The augmented Hessian step is taken from the lowest eigenpair of the Hessian bordered by the gradient. Under the premises below it is a Newton step with a level shift, it points downhill, a scale factor on the gradient sets its length, and the shift vanishes fast enough near a minimum to preserve quadratic convergence.

1. On "gradient" and "Hessian": the premises

Let E(p) be the energy of a real, normalized multiconfigurational wavefunction. The vector p holds n real, dimensionless parameters: orbital rotation angles and coordinates for the configuration coefficients. The same coordinates are kept through all iterations. At the current point, g is the vector of first derivatives of E and H is the real symmetric matrix of second derivatives. We assume g ≠ 0. The quadratic model of the energy change in a step x is

q(x) = g·x + ½ x·Hx. (1)

Lengths are Euclidean, and matrices carry the corresponding operator norm. We assume ‖H(p) − H(p′)‖ ≤ L|p − p′| with a constant L. Taylor's theorem then gives

|E(p + x) − E(p) − q(x)| ≤ L|x|³/6,
|g(p + x) − g − Hx| ≤ L|x|²/2. (2)

Write λ₁ ≤ … ≤ λₙ for the eigenvalues of H, uᵢ for its orthonormal eigenvectors, and gᵢ = uᵢ·g. If H is invertible, the Newton step −H⁻¹g has the initial slope −g·H⁻¹g = −Σ gᵢ²/λᵢ. A negative λᵢ with gᵢ ≠ 0 contributes a positive term, so this step can point uphill.

2. On "level shift": reading the rows

For a dimensionless scale α > 0, define the symmetric matrix of order n + 1, written by block rows,

A = [[0, αgᵀ], [αg, H]].

Let μ be its lowest eigenvalue. Suppose for now that the eigenvector has a nonzero first component, and scale it to the form (1, αx). The lower rows read αg + αHx = μαx, and the top row reads α²g·x = μ. Hence

(H − μ)x = −g, (3)
μ = α² g·x. (4)

Here H − μ means H minus μ times the unit matrix. Equation (3) is the Newton equation with −μ added to every eigenvalue of H; we call −μ the level shift. For α = 1 the eigenvector is (1, x) and μ = g·x. For any other α, its lower part must be divided by α to give the step.

3. On "lowest": where μ lies

By the Rayleigh–Ritz principle, μ is at most the Rayleigh quotient of any trial vector. The trial vector (1, 0) gives μ ≤ 0. The trial vector (0, u₁) gives μ ≤ λ₁, which is the first of Cauchy's interlacing inequalities.

A downhill step needs a strict inequality. Take a unit vector u with g·u ≠ 0 and put κ = u·Hu. In the plane spanned by (1, 0) and (0, u), the matrix A is represented by [[0, αg·u], [αg·u, κ]]. The lower eigenvalue of this small matrix bounds μ from above:

μ ≤ κ/2 − √(κ²/4 + α²(g·u)²) < min(0, κ). (5)

The last step holds because the square root exceeds |κ|/2. The choice u = g/|g| proves μ < 0.

If λ₁ ≥ 0, it follows at once that μ < λ₁. If g has a nonzero projection on the eigenspace of λ₁, take u along that projection; then κ = λ₁, and (5) again gives μ < λ₁. We call a point regular if at least one of these two conditions holds. At a regular point, for every α > 0,

μ < min(0, λ₁), (6)

and H − μ is positive definite, whatever the signs of the λᵢ.

4. On "eigenpair": may the first component be set to 1?

An eigenvector of the form (0, y) would satisfy Hy = μy, which requires μ ≥ λ₁. Inequality (6) excludes this, so the scaling in comment 2 is justified at a regular point. Solving (3) in the eigenbasis of H gives

x = −Σ gᵢuᵢ/(λᵢ − μ), |x|² = Σ gᵢ²/(λᵢ − μ)². (7)

Insertion into (4) gives the secular equation

f(μ) ≡ μ + α² Σ gᵢ²/(λᵢ − μ) = 0. (8)

Regarded as a function on the interval below λ₁, f has the slope 1 + α²|x|² > 0 and tends to −∞ as μ → −∞. It therefore has at most one root there. Any such root is an eigenvalue of A by (3) and (4), and any eigenvalue below λ₁ is such a root. A root below λ₁ is thus the lowest eigenvalue.

At a point that is not regular, λ₁ < 0 and g is orthogonal to the whole eigenspace of λ₁. Then f stays finite at λ₁. A root below λ₁ exists if

α² Σ′ gᵢ²/(λᵢ − λ₁) > |λ₁|, (9)

where Σ′ runs over λᵢ > λ₁, and does not exist otherwise. When (9) fails, μ = λ₁, and (0, u₁) is a lowest eigenvector that cannot be scaled to (1, αx). There are two ways to proceed. A sufficiently large α restores (9), because the sum is positive. Alternatively, a short step tu₁ lowers the energy by (2), since q(tu₁) = ½λ₁t² < 0. From here on the point is taken to be regular.

5. On "downhill": slope, model and true energy

Equations (4) and (6) give the initial slope along the step:

g·x = μ/α² < 0.

The scalar product of (3) with x gives

x·Hx = μ|x|² − g·x. (10)

Substituting this in (1) and using (4), we find

q(x) = ½ g·x + ½ μ|x|² = μ(1 + α²|x|²)/(2α²) < 0. (11)

For α = 1 and |x| → 0, the predicted energy change therefore approaches μ/2, half the eigenvalue.

The true energy needs a further condition. By (11), q(x) < −½|μ||x|², and so (2) yields

E(p + x) − E(p) < (|x|²/6)(L|x| − 3|μ|). (12)

The energy is certain to fall when L|x| ≤ 3|μ|. This is a condition on the length of the step, which α will control.

6. On "length": the step solves a trust-region problem

Let z be any other step. Replace g in q(z) by −(H − μ)x and complete the square:

q(z) = ½ (z − x)·(H − μ)(z − x) − ½ x·(H − μ)x + ½ μ|z|².

Subtracting the same expression at z = x leaves

q(z) − q(x) = ½ (z − x)·(H − μ)(z − x) + ½ μ(|z|² − |x|²). (13)

The first term is positive for z ≠ x, by (6). The second is nonnegative for |z| ≤ |x|, because μ < 0. Thus x is the unique minimizer of the quadratic model in the ball of radius |x|, even when H is indefinite. The length |x| is the trust radius that belongs to the chosen α.

7. On "scale factor": how α sets the radius

At the root of (8), ∂f/∂α = −2μ/α. Implicit differentiation of (8), and direct differentiation of (7), give

dμ/dα = 2μ/[α(1 + α²|x|²)] < 0,
d|x|²/dμ = 2 Σ gᵢ²/(λᵢ − μ)³ > 0. (14)

The step length therefore decreases strictly and continuously as α grows.

As α → ∞, A/α tends to [[0, gᵀ], [g, 0]], whose lowest eigenvalue is −|g|. Hence μ/α → −|g|, and (3) gives αx → −g/|g|. The step turns into steepest descent with length 1/α. Since |x| → 0 while |μ| → ∞, the condition under (12) is met for all sufficiently large α. In the opposite limit α → 0, μ tends to min(0, λ₁); if H is positive definite, x tends to the Newton step.

At finite α the radius differs in general from 1/α. Equations (4) and (10) combine to

α²|x|² = 1 − α²(x·Hx)/|μ|. (15)

The step is shorter than 1/α if the curvature along it is positive, and longer if that curvature is negative.

These results give a rule for a prescribed radius Δ. First solve the eigenproblem with α = 1, and accept the step if |x| ≤ Δ. Otherwise there is a unique α > 1 for which |x| = Δ. To find it, solve the second equation of (7) with |x| = Δ for μ below its value at α = 1, form x, and obtain α² = μ/(g·x) from (4). By comment 4, this μ is the lowest eigenvalue of A for that α.

8. On "quadratic convergence": why the shift does no harm

Let p* be a stationary point with a positive definite Hessian. By continuity there is a ball around p* in which all eigenvalues of H lie between two constants m > 0 and M. Take p in this ball, put e = p − p*, and let α stay bounded. Integrating H along the segment from p* to p gives |g| ≤ M|e|. Since λᵢ − μ > m, equation (8) gives

|μ| ≤ α²|g|²/m ≤ α²M²|e|²/m. (16)

The shift is of second order in the gradient. Expanding the denominators of (8) in μ gives its leading term, μ = −α² g·H⁻¹g + O(|g|⁴).

The error after the step is e′ = e + x. By (3),

(H − μ)e′ = (He − g) − μe. (17)

The second inequality of (2), applied to the step −e that ends at zero gradient, bounds |He − g| by L|e|²/2. The norm of (H − μ)⁻¹ is below 1/m. With (16), therefore,

|e′| ≤ ½(L/m)|e|² + (α²M²/m²)|e|³. (18)

Once |e| is small enough for the right side to be at most |e|/2, the iterates stay in the ball and converge quadratically. The shift enters the bound at third order. Also |x| ≤ |g|/m tends to zero, so the rule of comment 7 ends up choosing α = 1, and the premise of bounded α is met. If −μ were held at a constant b > 0 instead, (17) would leave e′ = b(H + b)⁻¹e + O(|e|²), which is linear convergence.

9. The illustration: a two-configuration energy for H₂

We use atomic units (bohr, hartree), angles in radians, and the nonrelativistic Hamiltonian with fixed nuclei a distance R = 3 bohr apart. The model basis has one normalized s Gaussian, proportional to exp(−ζr²), on each nucleus, with an assumed exponent ζ = 0.4 bohr⁻². All numbers below belong to this model.

The two functions χ₁ and χ₂ have the overlap s = exp(−ζR²/2). They form the even and odd orbitals σ₊ and σ₋, with σ± = (χ₁ ± χ₂)/√(2(1 ± s)). By the Gaussian product theorem, χ₁², χ₂² and χ₁χ₂/s are unit Gaussian charges of exponent 2ζ, centred on the nuclei and at the midpoint. One such charge has the potential v(d) = erf(√(2ζ) d)/d at a distance d, and two of them repel with the energy w(d) = erf(√ζ d)/d; values at d = 0 are limits. The one-electron integrals are

h₁₁ = 3ζ/2 − v(0) − v(R),
h₁₂ = s[ζ(3 − ζR²)/2 − 2v(R/2)],
h± = (h₁₁ ± h₁₂)/(1 ± s).

The Coulomb integrals J± within each orbital, the Coulomb integral J₀ between them, and the exchange integral K are

J± = [w(0) + w(R) ± 4s w(R/2) + 2s²w(0)]/[2(1 ± s)²],
J₀ = [w(0) + w(R) − 2s²w(0)]/[2(1 − s²)],
K = [w(0) − w(R)]/[2(1 − s²)].

The singlet spatial functions σ₊σ₊, σ₋σ₋ and (σ₊σ₋ + σ₋σ₊)/√2 have the energies

E± = 2h± + J± + 1/R, E₀ = h₊ + h₋ + J₀ + K + 1/R.

The first two are coupled by K, and the third is uncoupled by inversion symmetry.

The two-configuration self-consistent field (TCSCF) function has the parameters p = (θ, φ):

Ψ = cos φ a(1)a(2) − sin φ b(1)b(2),
a = cos θ σ₊ + sin θ σ₋, b = −sin θ σ₊ + cos θ σ₋.

Its coefficients on the three singlet functions are

c₊ = cos φ cos²θ − sin φ sin²θ,
c₋ = cos φ sin²θ − sin φ cos²θ,
c₀ = (cos φ + sin φ) sin 2θ/√2.

They obey c₊² + c₋² = 1 − c₀², c₊² − c₋² = cos 2φ cos 2θ and 2c₊c₋ = c₀² − sin 2φ. Define Ē = (E₊ + E₋)/2, D = (E₋ − E₊)/2 and W = E₀ − Ē + K. The energy E₊c₊² + E₋c₋² + E₀c₀² + 2Kc₊c₋ becomes

E = Ē − K sin 2φ − D cos 2φ cos 2θ + ½W(1 + sin 2φ) sin²2θ, (19)

with Ē = −0.5910, D = 0.2084, K = 0.1967 and W = 0.3853 hartree. Its third derivatives are bounded, so a constant L exists. The elements of g and H are

∂E/∂θ = W(1 + sin 2φ) sin 4θ + 2D cos 2φ sin 2θ,
∂E/∂φ = 2 cos 2φ (½W sin²2θ − K) + 2D sin 2φ cos 2θ,
∂²E/∂θ² = 4W(1 + sin 2φ) cos 4θ + 4D cos 2φ cos 2θ,
∂²E/∂φ² = −4 sin 2φ (½W sin²2θ − K) + 4D cos 2φ cos 2θ,
∂²E/∂θ∂φ = 4 sin 2θ (W cos 2φ cos 2θ − D sin 2φ).

The lowest singlet eigenvalue in this basis is E* = Ē − √(D² + K²) = -0.877627 hartree. Equation (19) reaches it at θ = 0 and φ = ½ arctan(K/D) = 0.3783, which we take as p*. The Hessian there is diagonal, with the positive elements 3.21 and 1.15 hartree, so comment 8 applies.

10. The illustration: starting from poor orbitals

Start at θ = 0.6 and φ = 0. Both electrons then occupy the lopsided orbital a = 0.978 χ₁ + 0.104 χ₂. The gradient is (0.649, −0.0588) hartree, and the Hessian has the eigenvalues −1.04 and 0.504 hartree. The point is regular, since the gradient component along u₁ has the nonzero magnitude 0.626 hartree.

The Newton step (0.433, −0.552) has the positive slope 0.314 hartree and raises the energy by 0.144 hartree. The augmented Hessian step with α = 1 has μ = −1.33 hartree, below both 0 and λ₁, and points downhill. Its length is 2.11, greater than 1/α, because the curvature along it is negative, as (15) requires.

The Newton direction is compared in the figure with that of the augmented Hessian step restricted to the radius Δ = 0.3, by following the true energy (19) and the quadratic model (1) along each from θ = 0.6, φ = 0. The Newton step climbs to the maximum of the model along its line, whereas the augmented Hessian direction leads downhill. Along the latter the model stays close to the true energy up to Δ but greatly overestimates the descent farther out, which is why the length must be controlled.

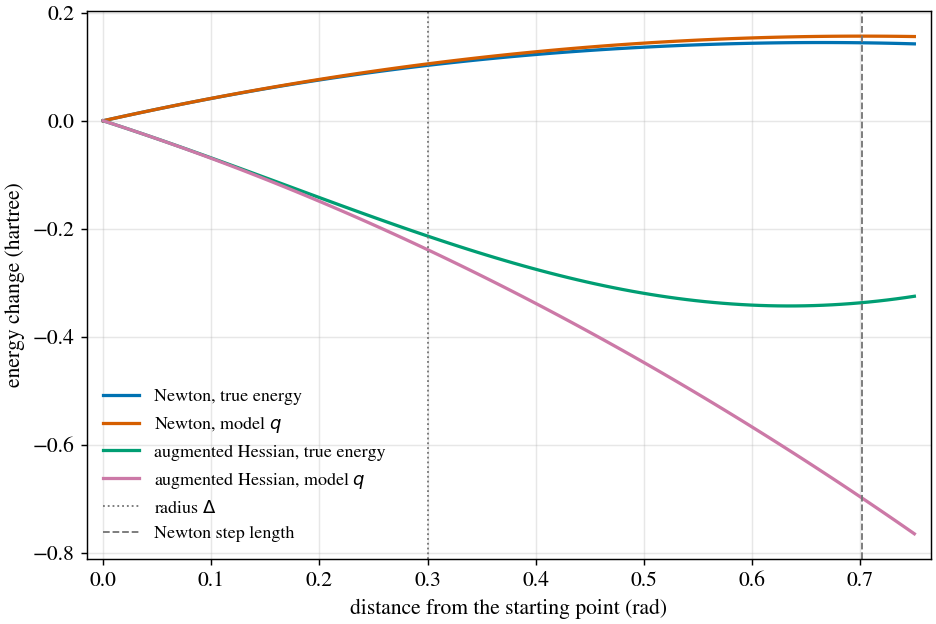

With the radius Δ = 0.3, the rule of comment 7 raises α to 4.03 and gives x = (−0.294, 0.0613). Equation (11) predicts an energy change of −0.239 hartree, and (19) gives −0.214 hartree. Repeating the rule at fixed Δ produces the following iterates, numbered by k, with E − E*, |g|, λ₁ and μ in hartree.

k = 0: E − E* = 0.378, |g| = 0.651, λ₁ = −1.04, α = 4.03, μ = −3.15, |x| = 0.300
k = 1: E − E* = 0.165, |g| = 0.682, λ₁ = 0.292, α = 2.92, μ = −1.70, |x| = 0.300
k = 2: E − E* = 0.0181, |g| = 0.233, λ₁ = 1.08, α = 1, μ = −0.0371, |x| = 0.171
k = 3: E − E* = 6.57 × 10⁻⁵, |g| = 0.0195, λ₁ = 1.15, α = 1, μ = −1.31 × 10⁻⁴, |x| = 0.00722
k = 4: E − E* = 2.38 × 10⁻¹⁰, |g| = 3.03 × 10⁻⁵, λ₁ = 1.15, α = 1, μ = −4.76 × 10⁻¹⁰, |x| = 1.77 × 10⁻⁵

The energy falls at every step. The Hessian is positive definite from k = 1 on, and the radius ceases to restrict the step at k = 2. At k = 4 the ratio of μ/2 to the remaining energy change E* − E is 1.000, in agreement with (11).

The distances from p* at k = 2, 3, 4 and 5 are 0.166, 0.00723, 1.77 × 10⁻⁵ and 4.9 × 10⁻¹¹. The successive ratios |e′|/|e|² are 0.26, 0.34 and 0.16. They stay bounded while the error shrinks, as expected from the quadratic bound (18).